\section*{Exchanging the co-reactant: H$_2$O$_2$ for H$_2$O in Al$_2$O$_3$ deposition}

Consider two routes for atomic layer deposition of Al$_2$O$_3$ from trimethylaluminium (TMA), A with water and B with hydrogen peroxide:
\begin{equation}\label{eq:routes}
\begin{aligned}
\text{A:}\quad &2\,\mathrm{Al(CH_3)_3}+3\,\mathrm{H_2O}\to\mathrm{Al_2O_3}+6\,\mathrm{CH_4},\\
\text{B:}\quad &2\,\mathrm{Al(CH_3)_3}+3\,\mathrm{H_2O_2}\to\mathrm{Al_2O_3}+6\,\mathrm{CH_4}+\tfrac32\,\mathrm{O_2}.
\end{aligned}
\end{equation}
We assume that both give the same film, that the ligands leave as methane, and that the surplus oxygen leaves as O$_2$. Reaction free energies are products minus reactants, so a negative value drives deposition.

\subsection*{One site with two states}

Take a metal M of valence $z$ with the precursor $\mathrm{P}=\mathrm{M(CH_3)}_z$; TMA has $z=3$. A site $*$ is one bond of a surface metal atom and carries either OH or CH$_3$. We count per oxygen atom deposited, so the film unit is $\mathrm{M}_{2/z}\mathrm{O}$, and fractional coefficients are averages over independent sites. The precursor pulse (1) and the alternative co-reactant pulses (2A, 2B) are
\begin{equation}\label{eq:steps}
\begin{aligned}
\text{1:}\quad &{*\mathrm{OH}}+\tfrac2z\,\mathrm{P}\to{*\mathrm{CH_3}}+\mathrm{M}_{2/z}\mathrm{O}+\mathrm{CH_4},\\
\text{2A:}\quad &{*\mathrm{CH_3}}+\mathrm{H_2O}\to{*\mathrm{OH}}+\mathrm{CH_4},\\
\text{2B:}\quad &{*\mathrm{CH_3}}+\mathrm{H_2O_2}\to{*\mathrm{OH}}+\mathrm{CH_4}+\tfrac12\,\mathrm{O_2}.
\end{aligned}
\end{equation}
Step 1 followed by either step 2 restores the site. For $z=3$, three such cycles add up to a route of Eq.~\eqref{eq:routes}.

Give each species a single level $\varepsilon_i$, equal to minus the sum of its bond energies, with no rotations or vibrations. The bond energies are $D_{\mathrm{MC}}$, $D_{\mathrm{MO}}$, $D_{\mathrm{OH}}$, $D_{\mathrm{CH}}$, $D_{\mathrm{OO}}$ for the peroxide bond and $D_{\mathrm{O_2}}$ for molecular oxygen. A film unit has two M--O bonds, $*\mathrm{OH}$ has one, and $*\mathrm{CH_3}$ has one M--C bond.

For the film and the site, the chemical potential is $\mu_i=\varepsilon_i$. Each gas is an ideal reservoir of molecular mass $m_i$ and partial pressure $p_i$, whose translation adds a term $t_i$:
\begin{equation}
\mu_i=\varepsilon_i+t_i,\qquad
t_i=k_BT\ln\frac{p_i\lambda_i^3}{k_BT},\qquad
\lambda_i=\frac{h}{\sqrt{2\pi m_ik_BT}}.
\end{equation}
Both routes share the temperature $T$ and the precursor pressure, and the methane pressure is the same in all pulses.

\subsection*{Solution}

On balance, steps 1 and 2A each break one M--C and one O--H bond and form one M--O and one C--H bond. Each changes the energy by
\begin{equation}
\delta=D_{\mathrm{MC}}+D_{\mathrm{OH}}-D_{\mathrm{MO}}-D_{\mathrm{CH}}.
\end{equation}
Step 2B also breaks an O--O bond and forms half an O$_2$ molecule. The cycle free energies per oxygen atom are therefore
\begin{equation}\label{eq:cycles}
\begin{aligned}
\Delta g_A&=2\delta+2t_{\mathrm{CH_4}}-\tfrac2z t_{\mathrm P}-t_{\mathrm{H_2O}},\\
\Delta g_B&=2\delta+2t_{\mathrm{CH_4}}-\tfrac2z t_{\mathrm P}-t_{\mathrm{H_2O_2}}
+\tfrac12t_{\mathrm{O_2}}+D_{\mathrm{OO}}-\tfrac12D_{\mathrm{O_2}}.
\end{aligned}
\end{equation}
The metal enters through $\delta$, $z$ and $t_{\mathrm P}$, which all cancel in the difference $\Delta g_x=\Delta g_B-\Delta g_A$:
\begin{equation}\label{eq:shift}
\Delta g_x=D_{\mathrm{OO}}-\tfrac12D_{\mathrm{O_2}}
+k_BT\ln\left[\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2O_2}}}
\left(\frac{m_{\mathrm{H_2O_2}}}{m_{\mathrm{H_2O}}}\right)^{3/2}
\left(\frac{p_{\mathrm{O_2}}\lambda_{\mathrm{O_2}}^3}{k_BT}\right)^{1/2}\right].
\end{equation}
This equals $\mu_{\mathrm{H_2O}}+\tfrac12\mu_{\mathrm{O_2}}-\mu_{\mathrm{H_2O_2}}$, the free energy of the gas reaction
\begin{equation}\label{eq:gas}
\mathrm{H_2O_2}\to\mathrm{H_2O}+\tfrac12\,\mathrm{O_2},
\end{equation}
with water at its pressure in route A, and peroxide and oxygen at their pressures in route B.

Step 1 is common to both routes, so the whole shift falls on the free energy $\Delta g_2$ of the co-reactant step. If that step reaches equilibrium, the methyl and hydroxyl states have Boltzmann weights $1$ and $e^{-\Delta g_2/k_BT}$. The ratio $r$ of methyl to hydroxyl sites then obeys
\begin{equation}\label{eq:ratio}
r=e^{\Delta g_2/k_BT},\qquad \frac{r_B}{r_A}=e^{\Delta g_x/k_BT}.
\end{equation}

\subsection*{Numbers}

Let $T=500$~K, with precursor and co-reactant at 10~Pa and methane and oxygen at 1~Pa. The masses of H$_2$O, H$_2$O$_2$, O$_2$ and CH$_4$ are 18, 34, 32 and 16~amu. We assume the round model values $D_{\mathrm{OH}}=4.8$, $D_{\mathrm{CH}}=4.3$, $D_{\mathrm{OO}}=1.5$ and $D_{\mathrm{O_2}}=5.0$~eV.

The table evaluates Eq.~\eqref{eq:cycles} for three model metals with assumed bond energies. The first has the valence and precursor mass of TMA; for X and Y these are assumed too. All results are the model's, and energies are in eV.

\begin{center}
\begin{tabular}{lccccccc}
\hline
Metal & $z$ & $m_{\mathrm P}$ (amu) & $D_{\mathrm{MC}}$ & $D_{\mathrm{MO}}$ & $\Delta g_A$ & $\Delta g_B$ & $\Delta g_B-\Delta g_A$\\
\hline
Al-like & 3 & 72 & 3.0 & 5.5 & $-4.489$ & $-6.064$ & $-1.575$\\
X & 2 & 100 & 2.0 & 3.5 & $-2.072$ & $-3.647$ & $-1.575$\\
Y & 4 & 150 & 3.0 & 3.0 & $0.337$ & $-1.237$ & $-1.575$\\
\hline
\end{tabular}
\end{center}

Each difference matches Eq.~\eqref{eq:shift}, which gives $-1.575$~eV: $-1.000$~eV from bonds and $-0.575$~eV from translation. For Y the shift turns an uphill cycle into a downhill one. By Eq.~\eqref{eq:ratio}, the equilibrium methyl-to-hydroxyl ratio falls by 15.9 decades for each metal. A tenfold rise in oxygen pressure reduces the gain in driving force by $\tfrac12k_BT\ln10=49.6$~meV per oxygen atom.

The cancellation of the metal in Eq.~\eqref{eq:shift} shows when $\Delta g_A$ and $\Delta g_B$ are plotted against $D_{\mathrm{MO}}$, at $T=500$~K with the pressures above and the other parameters of Y held fixed. The two lines are parallel, with the peroxide route lower by $1.575$~eV at every bond strength. The exchange therefore turns an uphill cycle into a downhill one only between their zero crossings, at $D_{\mathrm{MO}}=2.38$ and $3.17$~eV, a window that contains Y at $3.0$~eV.

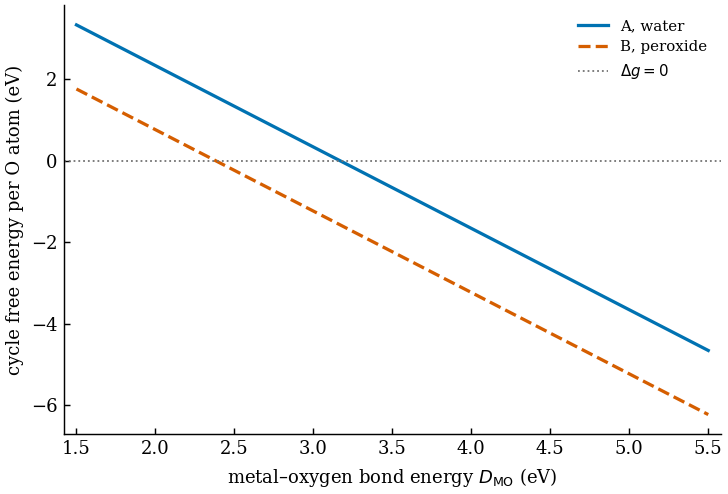

\subsection*{The general rule}

Now let the chemical potentials be arbitrary. A reaction has $\Delta G=\sum_i\nu_i\mu_i$, with coefficients $\nu_i$ positive for products and negative for reactants. Suppose that two routes at one temperature have the same coefficients and chemical potentials for the precursor, the film and the ligand by-products. These terms cancel on subtraction, leaving the gaseous co-reactants and their own by-products.

The difference of two balanced reactions is balanced. Write it as $n$ times the gas reaction that converts one molecule of co-reactant B into A, with free energy $\Delta g_x$. Then
\begin{equation}\label{eq:rule}
\Delta G_B-\Delta G_A=\sum_i\left(\nu_i^B-\nu_i^A\right)\mu_i=n\,\Delta g_x.
\end{equation}
The site model is the case $n=1$. Its single levels and additive bonds set the value of $\Delta g_x$, but Eq.~\eqref{eq:rule} holds without them. If the routes give films of different chemical potential, the film term survives and adds $\mu_{\mathrm{film}}^B-\mu_{\mathrm{film}}^A$ per film unit.

For peroxide replacing water with the precursor $\mathrm{M(CH_3)}_z$ and the same film $\mathrm{M}_{2/z}\mathrm{O}$, the gas reaction is Eq.~\eqref{eq:gas} and $n$ counts the oxygen atoms deposited. For these precursors the shift per oxygen atom is thus independent of the metal, while per metal atom it is $(z/2)\,\Delta g_x$. For Eq.~\eqref{eq:routes}, $n=3$: the model free energy per Al$_2$O$_3$ unit moves from $-13.47$ to $-18.19$~eV, a change of $3\,\Delta g_x=-4.72$~eV.